# Wald's sequential plan for closed contact holes: decision lines and longest mean sample

## Premises and decision lines

I inspect images of contact-hole arrays from one lot, one after another, and call an image defective if it shows at least one closed hole. I take the supply of images as unlimited and their classification as free of error. The images are defective independently, with a probability $p$ that is fixed for the lot; $0<p<1$ and $q=1-p$.

A good lot has $p=p_0$ and a bad lot has $p=p_1>p_0$. The nominal risks are $\alpha$ for rejecting a good lot and $\beta$ for accepting a bad one, both positive, with $\alpha+\beta<1$. I define

$$a=\ln\frac{p_1}{p_0},\qquad b=\ln\frac{1-p_0}{1-p_1},\qquad A=\frac{1-\beta}{\alpha},\qquad B=\frac{\beta}{1-\alpha},$$

and write $U=\ln A$ and $L=-\ln B$. All of $a$, $b$, $U$ and $L$ are positive.

After $n$ images, $d$ of them defective, the logarithm of the likelihood ratio of bad to good is

$$Z_n=ad-b(n-d)=(a+b)d-bn .$$

This is a random walk from zero that steps up by $a$ with probability $p$ and down by $b$ with probability $q$. The plan rejects the lot as soon as $Z_n\ge U$ and accepts it as soon as $Z_n\le -L$. Solving for $d$ gives two parallel decision lines:

$$\text{reject if } d\ge sn+\frac{U}{a+b},\qquad \text{accept if } d\le sn-\frac{L}{a+b},\qquad s=\frac{b}{a+b}. \tag{1}$$

I call the number of images at the decision $N$ and its mean $\bar N(p)$. A run of $m$ defective images with $ma\ge U+L$ ends the test from any undecided position. Each block of $m$ images is such a run with probability $p^m$, so $N$ has a tail bounded by a geometric one and $\bar N$ is finite.

Let $\alpha'$ and $\beta'$ be the actual risks. A sequence that ends the test is $e^{Z_N}$ times as probable for a bad lot as for a good one. Summing over the rejecting sequences, and separately over the accepting ones, gives

$$1-\beta'\ge A\alpha',\qquad \beta'\le B(1-\alpha').$$

If the walk cannot overshoot a threshold, both relations are equalities, and their solution is $\alpha'=\alpha$, $\beta'=\beta$.

## The general statement at $p=s$

At $p=s$ one step has mean $sa-(1-s)b=0$ and mean square $sa^2+(1-s)b^2=ab$. The steps are independent, identically distributed and bounded, and $\bar N$ is finite, so Wald's two identities apply:

$$E[Z_N]=0,\qquad E[Z_N^2]=ab\,\bar N(s).$$

I expand $(Z_N-U)(Z_N+L)$ and take its mean. The term linear in $Z_N$ drops out, leaving

$$\bar N(s)=N_W+\frac{E[(Z_N-U)(Z_N+L)]}{ab},\qquad N_W=\frac{\ln A\,|\ln B|}{ab}. \tag{2}$$

The product in the mean is zero when the walk stops on a threshold and positive when it stops beyond one. Hence $\bar N(s)=N_W$ holds exactly if and only if there is no overshoot.

The last step starts between the thresholds, so $-L-b<Z_N<U+a$. The mean of $(U+a-Z_N)(Z_N+L+b)$ is therefore positive, which bounds $E[Z_N^2]$ by $(U+a)(L+b)$. Together with (2),

$$N_W\le\bar N(s)<N_W\left(1+\frac aU\right)\left(1+\frac bL\right). \tag{3}$$

The ratio $\bar N(s)/N_W$ thus tends to 1 as $a/U$ and $b/L$ tend to zero.

## Plan 1: two undecided levels

I remove the overshoot by making the steps equal and putting the thresholds at whole numbers of steps. A walk with a single undecided level stops at the first image, so two levels are the fewest for which $N$ is random.

For a model test pattern I take $p_0=1/(1+r)$ and $p_1=r/(1+r)$ with an assumed ratio $r$ of 2, so that $p_0=1/3$ and $p_1=2/3$, with assumed risks $\alpha=1/7$ and $\beta=3/7$. Then $a=b=\ln2$, $A=4$, $B=1/2$ and $s=1/2$. The lines (1) reject at $d\ge n/2+1$ and accept at $d\le n/2-1/2$. The level $k=Z_n/\ln 2=2d-n$ is undecided at $0$ and $1$, rejects at $2$ and accepts at $-1$.

Let $N_k$ be the mean number of further images from level $k$, and $P_k$ the probability of rejection from there. Conditioning on the next image gives

$$N_0=1+pN_1,\quad N_1=1+qN_0,\qquad P_0=pP_1,\quad P_1=p+qP_0 .$$

The walk starts at level $0$, so

$$\bar N(p)=\frac{1+p}{1-pq},\qquad P_0(p)=\frac{p^2}{1-pq}.$$

These give $P_0(1/3)=1/7$ and $1-P_0(2/3)=3/7$, the nominal risks. At the slope I find $\bar N(1/2)=2$, equal to $N_W=\ln4\cdot\ln2/(\ln2)^2$.

To locate the longest mean sample I differentiate:

$$\frac{d\bar N}{dp}=\frac{2-2p-p^2}{(1-pq)^2}.$$

The maximum lies at $p^*=\sqrt3-1$, where $\bar N=1+2/\sqrt3$, or 2.15 images. In this plan $p^*$ exceeds both $s$ and $p_1$. The absence of overshoot therefore does not by itself put the maximum at $s$.

## Plan 2: three levels and equal risks

I keep $p_0$ and $p_1$ and assume $\alpha=\beta=1/5$, so that $A=4$ and $B=1/4$. The decision lines are $d=n/2\pm1$, and the undecided levels are $-1$, $0$ and $1$.

From level $0$, two defective images reject, two clean images accept, and a mixed pair returns the walk to $0$. The number of pairs is geometric with stopping probability $p^2+q^2$, so

$$\bar N(p)=\frac{2}{p^2+q^2}=\frac{4}{1+4(p-\tfrac12)^2},\qquad P_0(p)=\frac{p^2}{p^2+q^2}.$$

Both actual risks equal $1/5$. The mean sample is longest at $p=s=1/2$, where it is $4$, equal to $N_W=(\ln4)^2/(\ln2)^2$. For a good or a bad lot it is 3.60 images.

## Plan 3: unequal steps

To check the slope and the overshoot term with $a\ne b$, I keep $\alpha=\beta=1/5$ and the value of $r$, and assume $p_0=1/(1+r+r^2)=1/7$, $p_1=r^2p_0=4/7$. Now $a=2\ln2$, $b=\ln2$, $s=1/3$ and $N_W=2$. The lines are $d=n/3\pm2/3$, and the level $k=3d-n$ moves up by 2 or down by 1.

An undecided walk follows the loop $0\to-1\to1\to0$, which it completes with probability $pq^2$. It leaves the loop from $0$ to $2$, from $-1$ to $-2$, or from $1$ to $3$. Summing over the number of completed loops gives the probabilities of the three final levels:

$$w_2=\frac{p}{1-pq^2},\qquad w_{-2}=\frac{q^2}{1-pq^2},\qquad w_3=\frac{p^2q}{1-pq^2}.$$

The rejection probability is $w_2+w_3$. Each attempt at the loop uses $1+q+pq=2-p^2$ images on average, so

$$\bar N(p)=\frac{2-p^2}{1-pq^2}.$$

At $p=1/3$ this is 2.217 images. Level $3$ is the one overshooting exit, and there $(Z_N-U)(Z_N+L)=5(\ln2)^2$. Equation (2) then predicts an excess over $N_W$ of $5w_3/2$, which is 0.217 and equals the difference found directly. The upper bound in (3) is 6.0 images.

The derivative $d\bar N/dp$ has the sign of $2-10p+7p^2-p^4$. This polynomial falls monotonically from $2$ to $-2$ as $p$ goes from $0$ to $1$, so its single root there is the position $p^*$ of the maximum.

## Comparison

| Quantity | Plan 1 | Plan 2 | Plan 3 |
|---|---|---|---|
| Slope $s$ | 0.500 | 0.500 | 0.333 |
| Nominal $\alpha$ | 0.143 | 0.200 | 0.200 |
| Actual $\alpha'$ | 0.143 | 0.200 | 0.179 |
| Nominal $\beta$ | 0.429 | 0.200 | 0.200 |
| Actual $\beta'$ | 0.429 | 0.200 | 0.205 |
| $N_W$ | 2.000 | 4.000 | 2.000 |
| $\bar N(s)$ | 2.000 | 4.000 | 2.217 |
| $p^*$ | 0.732 | 0.500 | 0.240 |
| $\bar N(p^*)$ | 2.155 | 4.000 | 2.255 |

The overshoot in plan 3 moves both risks off their nominal values, $\alpha'$ downward and $\beta'$ upward.

For independent images with constant $p$ and no cap on the sample, (3) makes $N_W$ a lower bound on the longest mean sample:

$$\sup_p\bar N(p)\;\ge\;\bar N(s)\;\ge\;\frac{\ln A\,|\ln B|}{ab}.$$

Both inequalities are strict in plan 3. The second becomes an equality in plan 1, and both become equalities in plan 2.

The plot below shows $\bar N(p)/N_W$ for the three plans, each with its decision lines held fixed and divided by its own $N_W$. Plans 1 and 2 both reach 1 at their slope $s=1/2$, where plan 2 has its maximum, while plan 1 rises further to a maximum at $p^*$ = 0.732. In plan 3 the overshoot lifts the ratio to 1.11 at the marked slope $s=1/3$, and the maximum lies to the left of it, at $p^*$ = 0.240.

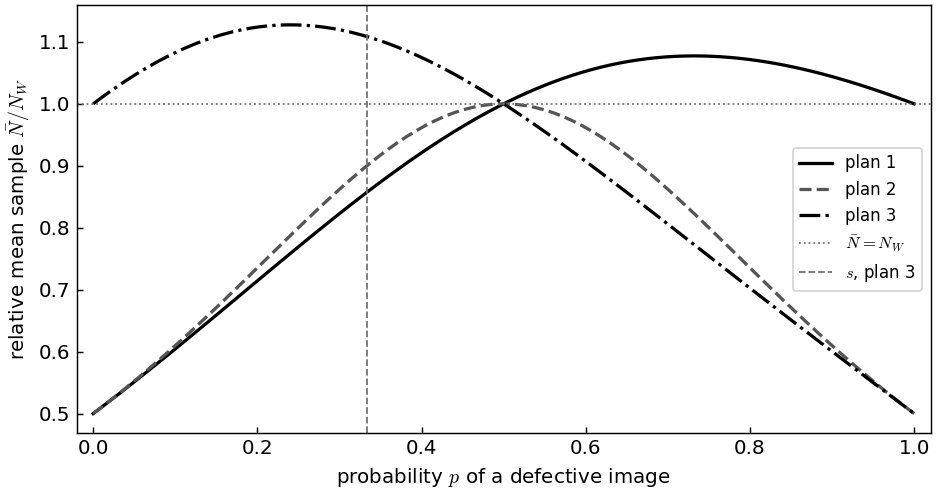

